Polarisability anisotropy and the electric-resonance frequencies of a linear rotor

Consider a rigid linear molecule in one nondegenerate electronic and vibrational state, with no angular momentum about its axis and no spin couplings. Its rotational Hamiltonian is BĴ², where the angular momentum Ĵ is measured in units of ħ and B is an energy, so that B/h is the rotational constant as a frequency. The eigenstates |J,M⟩ are the spherical harmonics, with energies BJ(J+1).

The molecular axis points along the permanent dipole moment, of magnitude μ. The induced dipole is taken to be linear in the field, with polarisabilities α∥ along the axis and α⊥ across it. These three constants are taken to be independent of J. A uniform static field E lies along z, at an angle θ to the axis. We use SI units, write W for energies, and define the mean polarisability and the anisotropy by

ᾱ = (α∥ + 2α⊥)/3,  Δα = α∥ − α⊥.

Problem 1. The Hamiltonian

Find the Hamiltonian in the field, and show that its levels can be found by nondegenerate perturbation theory and are even functions of E.

Solution. The field has components E cos θ along the axis and E sin θ across it. The total dipole moment projected on z is therefore

p(E) = μ cos θ + E(α∥ cos²θ + α⊥ sin²θ).

The interaction energy is minus the integral of p over the field strength from 0 to E. Since α∥ cos²θ + α⊥ sin²θ = ᾱ + Δα(cos²θ − 1/3),

H = BĴ² − μE cos θ − (1/2)ᾱE² − (1/2)ΔαE²(cos²θ − 1/3).  (1)

H commutes with Ĵz, so each M can be treated separately. At fixed M the unperturbed levels J = |M|, |M|+1, … are nondegenerate. Reflection in a plane containing z gives M and −M the same energy. Reversing the molecular axis changes the sign of cos θ and leaves Ĵ², Ĵz and cos²θ unchanged. It turns H(E) into H(−E), so every level is even in E.

The expansions below assume that the two dimensionless couplings

λ = μE/B,  η = ΔαE²/B

satisfy λ ≪ 1 and |η| ≪ 1. To order E² we need the polarisability terms in first order and the dipole term up to second order.

Problem 2. The alignment of a rotational state

Calculate ⟨cos²θ⟩ in the state |J,M⟩ from the recurrence relation of the spherical harmonics,

cos θ |J,M⟩ = a(J+1)|J+1,M⟩ + a(J)|J−1,M⟩,
a(J) = √{(J² − M²)/[(2J−1)(2J+1)]}.  (2)

Solution. The expectation value is the squared norm of the vector in (2), namely a(J)² + a(J+1)². Over the common denominator (2J−1)(2J+1)(2J+3), the numerator is

(J² − M²)(2J+3) + [(J+1)² − M²](2J−1) = (2J+1)[2J(J+1) − 1 − 2M²].

Cancel 2J+1 and separate the isotropic value 1/3, using (2J−1)(2J+3) = 4J(J+1) − 3. The result is

⟨cos²θ⟩ = 1/3 + (2/3)f(J,M),
f(J,M) = [J(J+1) − 3M²]/[(2J−1)(2J+3)].  (3)

For J = 0, f vanishes. For J = 1, f is 2/5 and −1/5 at |M| = 0 and 1. For J = 2, it is 2/7, 1/7 and −2/7 at |M| = 0, 1 and 2.

Problem 3. The polarisability shift

Find the first-order shift caused by the induced dipole, and its average over the sublevels of a given J.

Solution. Take the expectation value of the last two terms of (1) and insert (3):

ΔW(pol) = −(1/2)ᾱE² − (1/3)(α∥ − α⊥)E² [J(J+1) − 3M²]/[(2J−1)(2J+3)].  (4)

The first term is the same for all states and cancels from every transition frequency. The second splits the level according to |M|. For Δα > 0 it lowers the states with f > 0, in which ⟨cos²θ⟩ exceeds its isotropic value.

The sum of M² from −J to J is J(J+1)(2J+1)/3, so f sums to zero over the sublevels. The anisotropy thus leaves their mean energy unchanged, and the average of (4) is −(1/2)ᾱE².

Problem 4. The permanent-dipole shift

Find the shift caused by −μE cos θ to order E², and combine it with (4).

Solution. By (2), cos θ has no diagonal elements, and the first-order shift vanishes. For J ≥ 1 the state is coupled to J−1, which lies lower by 2BJ, and to J+1, which lies higher by 2B(J+1). Second-order perturbation theory gives

ΔW(dip) = [μ²E²/(2B)] [a(J)²/J − a(J+1)²/(J+1)].

This includes the case |M| = J, where the lower state is absent and a(J) = 0. Over the denominator J(J+1)(2J−1)(2J+1)(2J+3), the last bracket has the numerator

(J² − M²)(J+1)(2J+3) − [(J+1)² − M²]J(2J−1) = (2J+1)[J(J+1) − 3M²].

Hence

ΔW(dip) = μ²E² f(J,M)/[2BJ(J+1)],  J ≥ 1.  (5)

The state J = 0 has no lower neighbour, and a(1)² = 1/3 gives it the shift −μ²E²/(6B).

The dipole and anisotropy shifts contain the same function f. For J ≥ 1, to order E²,

W(J,M) = BJ(J+1) − (1/2)ᾱE² + K(J)E² f(J,M),
K(J) = μ²/[2BJ(J+1)] − Δα/3.  (6)

Problem 5. The resonance frequencies

In molecular-beam electric resonance, molecules cross the static field while a weak oscillating field drives transitions between the sublevels of one J. Take the oscillating field Ex along x, with a frequency much smaller than B/h. Find the allowed transitions and their frequencies for J = 1 and J = 2.

Solution. Equation (6) holds for any field direction if M is the projection on that direction. Within a level J, its last term is therefore the operator

K(J)[|𝐄|²J(J+1) − 3(𝐄·Ĵ)²]/[(2J−1)(2J+3)],

where 𝐄 is the field vector. The assumed slowness of Ex lets us insert the instantaneous total field. The part linear in Ex is proportional to K(J)E Ex(ĴzĴx + ĴxĴz). The operator in parentheses changes M by ±1, and its element between M and M+1 is

(1/2)(2M+1)√[J(J+1) − M(M+1)].

This is nonzero for M = 0, …, J−1, so neighbouring values of |M| are connected. Define hν = W(J,M) − W(J,M+1) for these M. From (3), f(J,M) − f(J,M+1) = 3(2M+1)/[(2J−1)(2J+3)], and so

hν = E² {(2M+1)/[(2J−1)(2J+3)]} {3μ²/[2BJ(J+1)] − Δα}.  (7)

We assume that κ = BΔα/μ² is less than 1/4, which makes (7) positive for J = 1 and 2. The J = 1 resonance between M = 0 and |M| = 1 is then at

hν₁ = E²[3μ²/(20B) − Δα/5].  (8)

The J = 2 resonance between |M| = 1 and |M| = 2 is at

hν₂ = E²[μ²/(28B) − Δα/7].  (9)

The other J = 2 resonance, between M = 0 and |M| = 1, lies at ν₂/3.

Problem 6. Separating μ from Δα

With B known, show that at order E² one rotational level cannot give both μ and Δα, but two levels can. Find how errors in the data affect Δα.

Solution. Every interval within a level J is a known multiple of K(J)E². Changing M or E therefore measures the same combination again. The dipole part of K(J) falls as 1/[J(J+1)] while the anisotropy part is constant, so a second J gives an independent combination.

Let s₁ = hν₁/E² and s₂ = hν₂/E² be the coefficients in (8) and (9). Then

5s₁ = 3μ²/(4B) − Δα,  7s₂ = μ²/(4B) − Δα,

with the solution

μ² = 2B(5s₁ − 7s₂),  Δα = (5s₁ − 21s₂)/2.  (10)

A common scale error in E multiplies s₁ and s₂, and hence μ² and Δα, by one factor. It drops out of the ratio

ν₁/ν₂ = (7/5)(3 − 4κ)/(1 − 4κ),

whose departure from 21/5 measures κ.

A relative error δ in s₁ alone changes Δα by 5s₁δ/2. The resulting relative error in Δα is Gδ, where

G = 5s₁/(2Δα) = 3/(8κ) − 1/2.

For |κ| ≪ 1, the anisotropy is a small difference between two large terms and the error is strongly magnified.

Problem 7. Removing the terms of order E⁴

Show that λ ≪ 1 does not by itself justify using (10) with frequencies taken at a single field. Construct a correction from readings at E and E/2.

Solution. Apart from the common term in ᾱ, the levels of H/B depend on λ and η. They are even in E, so the terms after (6) are multiples of λ⁴, λ²η and η². The anisotropy term is a multiple of η = κλ². The ratio λ⁴/η = λ²/κ need not be small when λ is small.

For either resonance, evenness gives

S(E) = hν(E)/E² = s + tE² + O(E⁴),

where s is the coefficient required in (10) and t is independent of the field. Eliminating t between the two readings gives

s = [4S(E/2) − S(E)]/3 + O(E⁴).  (11)

Problem 8. The J = 1 and J = 2 resonances of a model of OCS

Model OCS as the rotor defined above, with the assumed round parameters μ = 0.7 D, B/h = 6 GHz and Δα/(4πε₀) = 4 Å³. All the numbers that follow belong to this model.

(a) Evaluate (8) and (9) at E = 1000 V/cm.

(b) Calculate the two resonances at E and E/2 by diagonalising (1). Treat them as readings from a beam experiment, and recover μ and Δα.

Solution. (a) The couplings are λ = 0.0587 and η = 1.12 × 10⁻⁶, and κ = 3.25 × 10⁻⁴ is less than 1/4 as required.

For J = 1 the dipole term contributes 3104.435 kHz and the anisotropy subtracts 1.343 kHz, leaving ν₁ = 3103.092 kHz.

For J = 2 the dipole term contributes 739.151 kHz and the anisotropy subtracts 0.960 kHz, leaving ν₂ = 738.192 kHz.

The ratio ν₁/ν₂ is 4.2036, against 21/5 for an isotropic polarisability. The error magnification is G = 1150.

(b) For each of M = 0, 1 and 2, take the ten states J = M, …, M+9. Let D be the diagonal matrix with entries J(J+1), and let C be the symmetric matrix of cos θ, whose elements between J and J+1 are the a(J+1) of (2). Represent cos²θ by C² and omit the common term in ᾱ. With I the unit matrix,

H/B = D − λC − (η/2)(C² − I/3).  (12)

In ascending order, the eigenvalues of each block belong to J = M, M+1, and so on. Their differences give these readings:

Field (V/cm) | ν₁ (kHz) | ν₂ (kHz)
500 | 775.7250 | 184.5463
1000 | 3102.3242 | 738.1652

At the higher field, the terms beyond order E² lower ν₁ by 0.768 kHz, which is more than half of the anisotropy term. Applying (10) to each field separately, and then to the coefficients extrapolated with (11), gives:

Data used | μ (D) | Δα/(4πε₀) (Å³)
Higher field alone | 0.69988 | 3.02
Lower field alone | 0.69997 | 3.76
Both fields, extrapolated | 0.70000 | 4.00

The higher field alone underestimates the anisotropy by 24 per cent. Halving the field divides this error by about four, as the term tE² requires. After extrapolation, the J = 1 and J = 2 resonances together return the model's dipole moment to better than one part in a million and its polarisability anisotropy to better than one part in a thousand.

The anisotropy recovered from a single field falls below the model value by an amount that grows nearly as E², while the extrapolated result stays close to 4 Å³ over the whole range plotted. The curves apply (10) to the resonances calculated from (12) at E, at E/2, and at both fields combined by (11), as the higher field E is varied with μ = 0.7 D and B/h = 6 GHz held fixed.

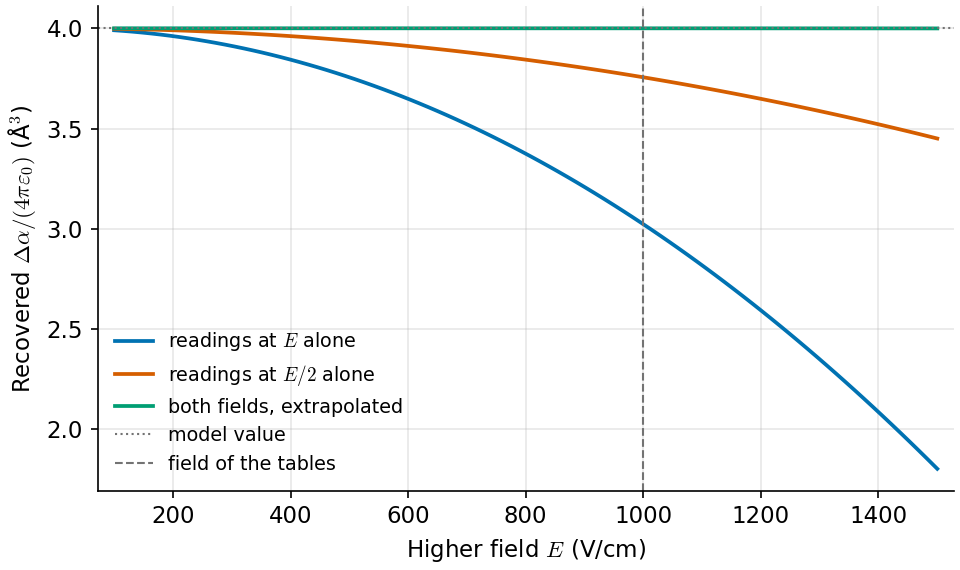

